# Transverse mixing in a co-flow ALD zone

## 1. Setting and conventions

Spatial ALD, steady state. A flat substrate moves at speed $U$ in the $+x$ direction under a precursor zone $0<x<L$. Diluted precursor enters at $x=0$ and flows in the same direction.

- $H$: gap between substrate ($y=0$) and an inert cover ($y=H$).
- $F$: volume flow of gas per width, constant along the zone. Plug flow: gas velocity $v=F/H$ at every $y$.
- $c$: precursor number density; $c=c_0$ across the gap at $x=0$.
- $N_s$: precursor molecules taken up per area at saturation.
- $q$: fraction of sites filled; $q=0$ at $x=0$.
- Uptake per area and time: $J=k\,c_w(1-q)$, irreversible, with $c_w$ the density at the substrate and $k$ a velocity.
- Diffusion along $x$ is left out throughout.

Supply ratio:

$$r=\frac{N_sU}{Fc_0}.$$

It compares the sites that arrive with the molecules that arrive. For $r<1$ the supply exceeds the demand of a full layer.

## 2. The result with a well-mixed gap

Assume that the density is uniform across the gap, $c_w=\bar c$, where $\bar c$ is the mean over $y$. Site and gas balances:

$$N_sU\frac{dq}{dx}=k\bar c(1-q),\qquad F\frac{d\bar c}{dx}=-k\bar c(1-q).$$

Their sum integrates to $F\bar c+N_sUq=Fc_0$, so

$$\bar c=c_0(1-rq).$$

Insert this in the site balance and separate:

$$\frac{kc_0}{N_sU}\,dx=\frac{dq}{(1-rq)(1-q)}.$$

Define the dimensionless zone length $\Lambda=kc_0L/(N_sU)$. For $r\ne1$, partial fractions give

$$\boxed{\Lambda_0(q,r)=\frac{1}{1-r}\ln\frac{1-rq}{1-q}}$$

with $q$ now the exit coverage. Solved for coverage, with $E=e^{(1-r)\Lambda_0}$:

$$q=\frac{E-1}{E-r},\qquad 1-q=\frac{1-r}{E-r}.$$

Precursor efficiency is molecules bound per molecules supplied:

$$\eta_p=\frac{N_sUq}{Fc_0}=rq.$$

## 3. Where the assumption enters

The assumption is $c_w=\bar c$. It does two separate jobs in Section 2:

1. The gas balance counts molecules carried by the flow. This involves $\bar c$.
2. The rate law counts molecules that meet the surface. This involves $c_w$.

A reacting wall needs a diffusive flux toward it, and a flux needs a gradient. At finite diffusivity $D$, therefore, $c_w<\bar c$ wherever $J>0$.

The balance survives. Take the transport equation in the gap,

$$v\frac{\partial c}{\partial x}=D\frac{\partial^2c}{\partial y^2},\qquad D\frac{\partial c}{\partial y}\Big|_{0}=J,\qquad \frac{\partial c}{\partial y}\Big|_{H}=0,$$

and integrate over $y$:

$$F\frac{d\bar c}{dx}=-J=-N_sU\frac{dq}{dx}.$$

Hence $\bar c=c_0(1-rq)$ holds for any $D$. Two consequences:

- At a given exit coverage the efficiency is still $rq$.
- The correction acts through the rate, and so through the length needed to reach that coverage.

## 4. One small parameter

Scale the variables: $g=c/c_0$, $\eta=y/H$, $\xi=kx/F$. With $v=F/H$ the problem becomes

$$\frac{\partial^2g}{\partial\eta^2}=\beta\frac{\partial g}{\partial\xi},\qquad \frac{\partial g}{\partial\eta}\Big|_0=\beta g_w(1-q),\qquad \frac{\partial g}{\partial\eta}\Big|_1=0,$$

$$r\frac{dq}{d\xi}=g_w(1-q),\qquad \beta=\frac{kH}{D}.$$

Two parameters remain, $r$ and $\beta$. The well-mixed result is the limit $\beta\to0$ at fixed $r$. The first correction is the term linear in $\beta$.

**Profile.** To leading order $g$ does not depend on $\eta$, and the mean balance reads $d\bar g/d\xi=-g_w(1-q)$. Put this on the right of the transport equation:

$$\frac{\partial^2g}{\partial\eta^2}=-\beta g_w(1-q)+O(\beta^2).$$

Integrate once with zero slope at the cover:

$$\frac{\partial g}{\partial\eta}=\beta g_w(1-q)(1-\eta).$$

At $\eta=0$ this reproduces the wall condition. Integrate again:

$$g=g_w\left[1+\beta(1-q)\left(\eta-\tfrac12\eta^2\right)\right].$$

**Mean.** Since $\int_0^1(\eta-\eta^2/2)\,d\eta=\tfrac12-\tfrac16=\tfrac13$,

$$\boxed{\frac{c_w}{\bar c}=\frac{1}{1+\beta(1-q)/3}+O(\beta^2)}$$

The gap acts as a transport resistance $H/(3D)$ in series with the surface resistance $1/[k(1-q)]$. As sites fill, the surface resistance grows and the gas resistance stays fixed.

**Entrance.** At $x=0$ the gas is uniform, so the profile above must first develop. Diffusion across the gap takes a time of order $H^2/D$, which corresponds to a distance $vH^2/D=FH/D$, or $\xi\sim\beta$. Over this distance $g_w$ differs from the developed form by $O(\beta)$. The accumulated error in $q$ is the product of the two, $O(\beta^2)$. The entrance does not change the linear term.

## 5. Corrected length

Insert $c_w$ in the site balance, with $\bar c=c_0(1-rq)$:

$$\frac{kc_0}{N_sU}\,dx=\frac{1+\beta(1-q)/3}{(1-rq)(1-q)}\,dq.$$

In the second term the factor $1-q$ cancels. Integration from $0$ to the exit coverage gives

$$\boxed{\Lambda=\frac{1}{1-r}\ln\frac{1-rq}{1-q}+\frac{\beta}{3r}\ln\frac{1}{1-rq}+O(\beta^2)}$$

Call the second term $\Delta\Lambda$. Multiply it by $N_sU/(kc_0)=rF/k$ to get the added length:

$$\Delta L=\frac{FH}{3D}\ln\frac{1}{1-rq}=\frac{FH}{3D}\ln\frac{1}{1-\eta_p}.$$

Readings:

- **No $k$ in $\Delta L$.** The added length depends on flow, gap, diffusivity and efficiency. The well-mixed length $L_0$ scales as $1/k$, so the ratio $\Delta L/L_0$ is proportional to $k$.
- **Finite at full coverage.** For $r<1$ and $q\to1$, $\Delta\Lambda$ tends to $(\beta/3r)\ln[1/(1-r)]$, whereas $\Lambda_0$ diverges. The ratio then tends to zero.
- **An average.** Since $d\Lambda_0=dq/[(1-rq)(1-q)]$, the second term is $\tfrac{\beta}{3}\int(1-q)\,d\Lambda_0$. Therefore

$$\frac{\Delta L}{L_0}=\frac{\beta}{3}\,\langle1-q\rangle,$$

where the average runs over the length of the well-mixed zone. The relative correction is $\beta/3$ times the mean bare fraction, and is smaller than $\beta/3$. It falls as the target coverage rises, because each added piece of zone has fewer bare sites than the pieces before it.

## 6. Check on a solvable case

Replace $1-q$ by 1, so that the surface keeps its full uptake. The gap problem is then linear, with the slowest mode

$$g\propto\cos[\lambda(1-\eta)]\,e^{-\lambda^2\xi/\beta},\qquad \lambda\tan\lambda=\beta.$$

The transport equation and the condition at the cover hold by inspection. The wall condition requires $\lambda\sin\lambda=\beta\cos\lambda$, which fixes $\lambda$.

Expand $\lambda\tan\lambda=\lambda^2+\lambda^4/3+2\lambda^6/15+\dots$ and invert. The decay rate in $\xi$ is

$$\frac{\lambda^2}{\beta}=1-\frac{\beta}{3}+\frac{4\beta^2}{45}+\dots$$

The series resistance of Section 4 predicts

$$\frac{1}{1+\beta/3}=1-\frac{\beta}{3}+\frac{\beta^2}{9}-\dots$$

The linear terms agree, which confirms the factor $\tfrac13$. The mode rate minus the predicted rate is $-\beta^2/45$ to second order.

The entrance can be checked too. Project the uniform inlet on the slowest mode. Its share of the mean density at $\xi=0$ is

$$A=\frac{\left(\int_0^1\cos[\lambda(1-\eta)]\,d\eta\right)^2}{\int_0^1\cos^2[\lambda(1-\eta)]\,d\eta}=1-\frac{\beta^2}{45}+\dots$$

There is no linear term, in accord with the entrance argument.

## 7. Size for a costly ruthenium precursor

Take a model ruthenium process with supply ratio $r$ = 0.9 and target exit coverage $q$ = 0.99. The following parameters are assumed, and the lengths and costs below belong to this model:

| Assumed parameter | Value |
|---|---|
| Saturation uptake $N_s$ | 2 nm⁻² |
| Inlet density $c_0$ | 10¹⁵ cm⁻³ |
| Substrate speed $U$ | 50 mm/s |
| Gap $H$ | 0.2 mm |
| Diffusivity $D$ | 10 mm²/s |
| Uptake velocity $k$ | 10 mm/s |

Derived quantities:

- Flow per width: $F=N_sU/(rc_0)$ = 111 mm²/s.
- Gas velocity: $v=F/H$ = 556 mm/s.
- Length unit: $N_sU/(kc_0)$ = 10 mm.
- Small parameter: $\beta=kH/D$ = 0.200, so $\beta/3$ = 0.0667.
- Entrance scale: $FH/D$ = 2.22 mm.

At this $\beta$ the solvable case of Section 6 has decay rate 0.9368; the series resistance gives 0.9375.

Zone length for three exit coverages at the same $r$:

| $q$ | $L_0$ (mm) | $\Delta L$ (mm) | $\Delta L/L_0$ (%) |
|---|---|---|---|
| 0.5 | 9.53 | 0.443 | 4.65 |
| 0.9 | 64.2 | 1.23 | 1.92 |
| 0.99 | 239 | 1.64 | 0.687 |

For the target in the last row the correction to the length is below one percent. The mean bare fraction explains this: over the well-mixed zone $\langle1-q\rangle$ = 0.103. Most of the correction's relative weight lies near the inlet, where $1-q$ is largest.

Exit coverage $q$ is varied in the plot of $\Delta L/L_0$, with $\beta$ = 0.200 held fixed, for the model's supply ratio $r$ = 0.9 and for a smaller one. Both curves start close to $\beta/3$ and fall as the coverage rises. The curve for the larger supply ratio lies lower.

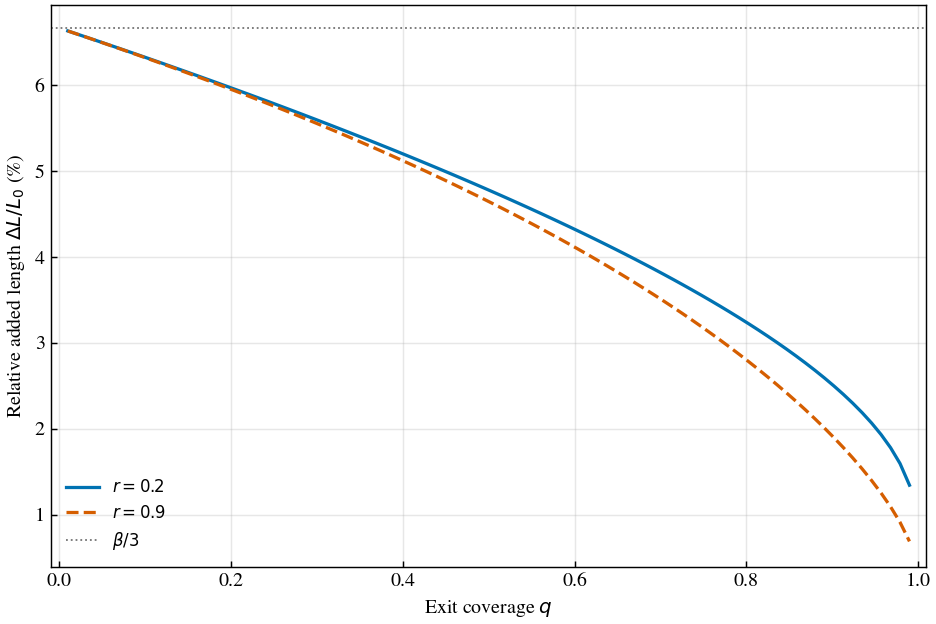

## 8. Who pays for the correction

Suppose the zone was built with the well-mixed length $L_0$. Four first-order responses follow.

**Accept lower coverage.** Keep $L$, $U$ and $F$. The slope of the well-mixed law is $dq/d\Lambda_0=(1-rq)(1-q)$, so

$$\delta q=-(1-rq)(1-q)\,\Delta\Lambda.$$

The bare fraction at the exit rises by 1.79 % of its value. Coverage falls by 1.79 × 10⁻⁴, and efficiency by $r|\delta q|$ = 1.61 × 10⁻⁴.

**Lengthen the zone.** Add $\Delta L$ = 1.64 mm. Coverage and efficiency return to $q$ and $rq$ = 0.891.

**Slow the substrate.** Keep $L$, $c_0$ and $r$, so that $F$ is reduced in proportion to $U$. Both terms of the length are proportional to $U$, hence

$$\frac{\delta U}{U}=-\frac{\Delta L}{L_0}.$$

The speed falls by 0.687 %. Efficiency at the target coverage is unchanged.

**Supply more precursor.** Keep $L$, $U$ and $c_0$, and raise $F$. This lowers $r$; $\beta$ does not contain $F$. The left side $kc_0L/(N_sU)$ is fixed, so the fall of $\Lambda_0$ must cancel $\Delta\Lambda$:

$$\frac{\partial\Lambda_0}{\partial r}\,\delta r+\Delta\Lambda=0,\qquad
\frac{\partial\Lambda_0}{\partial r}=\frac{\Lambda_0}{1-r}-\frac{q}{(1-r)(1-rq)}.$$

Since $F\propto1/r$ here,

$$\frac{\delta F}{F}=-\frac{\delta r}{r}=\frac{\Delta\Lambda}{r\,\partial\Lambda_0/\partial r}=\frac{1}{S}\frac{\Delta L}{L_0},\qquad S=\frac{r}{\Lambda_0}\frac{\partial\Lambda_0}{\partial r}.$$

In the model $S$ = 5.58. The extra precursor is 0.123 % of the supply, a smaller percentage than that of the added length. Efficiency moves from 0.8910 to 0.8899.

For a costly precursor the two routes that keep $rq$ at the target coverage are a longer zone and a slower substrate. More flow saves length and speed at the price of the stated extra supply.

## 9. Matched supply, $r=1$

At $r=1$ the supplied molecules equal the arriving sites. The separated equation becomes

$$\frac{kc_0}{N_sU}\,dx=\frac{1+\beta(1-q)/3}{(1-q)^2}\,dq,$$

with the integral

$$\Lambda=\frac{q}{1-q}+\frac{\beta}{3}\ln\frac{1}{1-q}+O(\beta^2).$$

Keep $N_s$, $U$, $c_0$, $k$, $H$, $D$ and the target coverage of the model, and reduce $F$ until $r=1$. Then:

- $L_0$ = 990 mm, against 239 mm at $r$ = 0.9.
- $\Delta L$ = 3.07 mm, or 0.310 % of $L_0$.
- Efficiency equals $q$ = 0.99.

The added length grows in absolute terms and shrinks in relative terms. The longer tail of nearly filled surface lowers the mean bare fraction, and with it the weight of transverse diffusion.

## 10. Problem

**Question.** The gap of the model is doubled at fixed $F$, $U$, $c_0$, $k$ and $D$. Find the first-order changes to $L_0$ and $\Delta L$ at $r$ = 0.9 and $q$ = 0.99.

**Answer.** $L_0=(rF/k)\Lambda_0$ does not contain $H$ and stays at 239 mm. $\Delta L$ is proportional to $H$ and doubles to 3.28 mm. The gas velocity halves, while the time for diffusion across the gap grows fourfold; their product, the entrance scale $FH/D$, doubles.